\section*{Zamolodchikov's $c$-theorem and Cardy's sum rule}

\subsection*{Statement}

Take a two-dimensional Euclidean field theory with translation invariance, rotation invariance and reflection positivity. Write $z=r_1+ir_2$, $r=|z|>0$, $\partial=\partial/\partial z$ and $d^2r=dr_1\,dr_2$; correlators are connected. The spin-two component $T$ and the trace $\Theta$ of the symmetric stress tensor obey $\bar\partial T+\frac14\partial\Theta=0$. Define the functions of $r$
\begin{equation}
F=z^4\langle T(z)T(0)\rangle,\quad
G=z^3\bar z\langle T(z)\Theta(0)\rangle,\quad
H=r^4\langle\Theta(z)\Theta(0)\rangle .
\end{equation}
Assume conformal limits at short and long distance, where $G,H\to0$ and $2F$ tends to the central charges $c_{\rm UV}$ and $c_{\rm IR}$. With a dot for $r^2\,d/dr^2$,
\begin{equation}\label{eq:c}
C=2F-G-\tfrac38H\quad\text{obeys}\quad\dot C=-\tfrac34H\le0 .
\end{equation}
If the ultraviolet action is perturbed by $t\int\varepsilon\,d^2r$, with $\varepsilon$ a scalar of dimension $x<2$ and $\Theta=2\pi t(2-x)\varepsilon$, then
\begin{equation}\label{eq:sum}
c_{\rm UV}-c_{\rm IR}=3\pi t^2(2-x)^2\int r^2\langle\varepsilon(z)\varepsilon(0)\rangle\,d^2r .
\end{equation}

\subsection*{Proof}

Correlating the conservation law with $T(0)$ and with $\Theta(0)$ gives
\begin{equation}
\dot F+\tfrac14(\dot G-3G)=0,\qquad
\dot G-G+\tfrac14(\dot H-2H)=0 .
\end{equation}
Hence $\dot C=-\frac32(\dot G-G)-\frac38\dot H=-\frac34H$. The points $z$ and $0$ are mirror images in their perpendicular bisector, so reflection positivity gives $H\ge0$. Integration yields
\begin{equation}\label{eq:run}
C(r)=c_{\rm UV}-\frac32\int_0^rH(r')\,\frac{dr'}{r'} .
\end{equation}
Letting $r\to\infty$ and inserting $\Theta$ and $d^2r=2\pi r\,dr$ proves \eqref{eq:sum}.

\subsection*{One free fermion}

The scaling Ising model in zero field is a single Majorana field of mass $m>0$:
\begin{equation}
S=\frac1{2\pi}\int\left(\psi\bar\partial\psi+\bar\psi\partial\bar\psi+im\psi\bar\psi\right)d^2r .
\end{equation}
With normal ordering, $T=-\frac12\psi\partial\psi$, $\varepsilon=i\psi\bar\psi$ and $\Theta=m\varepsilon$, so $x=1$ and $t=m/2\pi$. Let $K_n$ be the modified Bessel functions of argument $s=mr$. The propagators are $P=\langle\psi(z)\psi(0)\rangle=-2\partial K_0$, its complex conjugate for $\bar\psi$, and $Q=\langle\psi(z)\bar\psi(0)\rangle=imK_0$. Wick's theorem gives
\begin{equation}
\langle TT\rangle=\frac{P\partial^2P-(\partial P)^2}{4},\quad
\langle T\Theta\rangle=\frac{im}{2}(P\partial Q-Q\partial P),\quad
\langle\varepsilon\varepsilon\rangle=|P|^2+Q^2 .
\end{equation}
Since $\partial^nK_0=(-s/2z)^nK_n$,
\begin{equation}
F=\frac{s^4}{16}(K_1K_3-K_2^2),\quad
G=\frac{s^4}{4}(K_1^2-K_0K_2),\quad
H=s^4(K_1^2-K_0^2).
\end{equation}
The recurrence $K_{n+1}=K_{n-1}+2nK_n/s$ then gives
\begin{equation}\label{eq:closed}
C=\tfrac12\left[s^2K_1^2+s^3K_0K_1-s^4(K_1^2-K_0^2)\right].
\end{equation}
Its limits are $c_{\rm UV}=\frac12$ and $c_{\rm IR}=0$. Using $K_0'=-K_1$ and $(sK_1)'=-sK_0$, one finds $dC/ds=-\frac32s^3(K_1^2-K_0^2)$, which is \eqref{eq:c}. The right side of \eqref{eq:sum} is
\begin{equation}
\frac32\int_0^\infty s^3(K_1^2-K_0^2)\,ds=\frac32\left(\frac23-\frac13\right)=\frac12 ,
\end{equation}
equal to the difference of the two limits. The table compares the closed form with numerical integration of the general relation \eqref{eq:run}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$mr$ & $F$ & $G$ & $H$ & $C$ from \eqref{eq:closed} & $C$ from \eqref{eq:run}\\
\hline
$1/2$ & $0.1789$ & $-0.0662$ & $0.1181$ & $0.3796$ & $0.3796$\\
$1$ & $0.1021$ & $-0.0805$ & $0.1850$ & $0.2153$ & $0.2153$\\
$2$ & $0.0262$ & $-0.0374$ & $0.1055$ & $0.0501$ & $0.0501$\\
\hline
\end{tabular}
\end{center}

Half of the central charge is lost at $mr=0.881$.

The steepest fall of $C$ against $\ln(mr)$ comes near $mr=1$, where its rate of decrease $\frac32H$ peaks. The figure shows both for the free fermion, together with $2F$, which stays close to $C$ and shares its limits $c_{\rm UV}=\frac12$ and $c_{\rm IR}=0$. The area under $\frac32H$, taken over $\ln(mr)$, is the $\frac12$ of the sum rule.

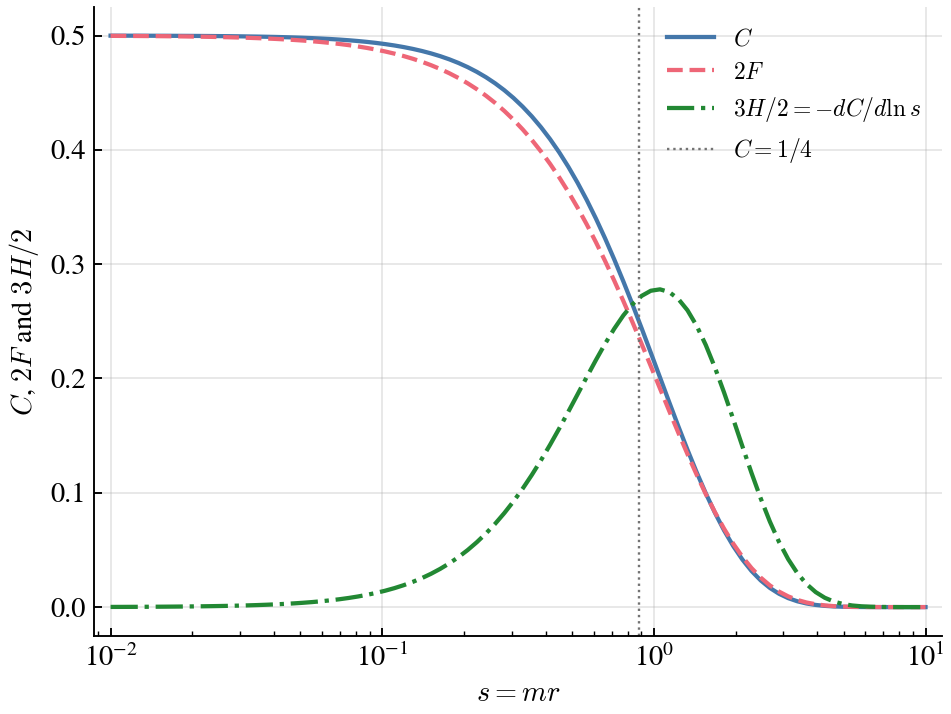

\subsection*{Magnetic field}

At the critical temperature a field $h$ perturbs the same fixed point through the spin $\sigma$, with $t=-h$ and $x=\frac18$. Take as given the $E_8$ spectrum of eight particles with masses $m_a>0$, so that $c_{\rm IR}=0$. Then \eqref{eq:sum} fixes
\begin{equation}
h^2\int r^2\langle\sigma(z)\sigma(0)\rangle\,d^2r=\frac{1}{6\pi(15/8)^2}=0.0151 .
\end{equation}
Normalise rapidity states by $\langle\theta|\theta'\rangle=2\pi\delta(\theta-\theta')$. A particle with form factor $f_a=\langle0|\sigma(0)|a\rangle$ adds $|f_a|^2K_0(m_ar)/\pi$ to the correlator, and therefore $8|f_a|^2/m_a^4$ to the integral. Multiparticle states add non-negative terms, so the $E_8$ form factors satisfy
\begin{equation}
h^2\sum_{a=1}^8\frac{|f_a|^2}{m_a^4}\le\frac{1}{48\pi(15/8)^2}=0.00189 .
\end{equation}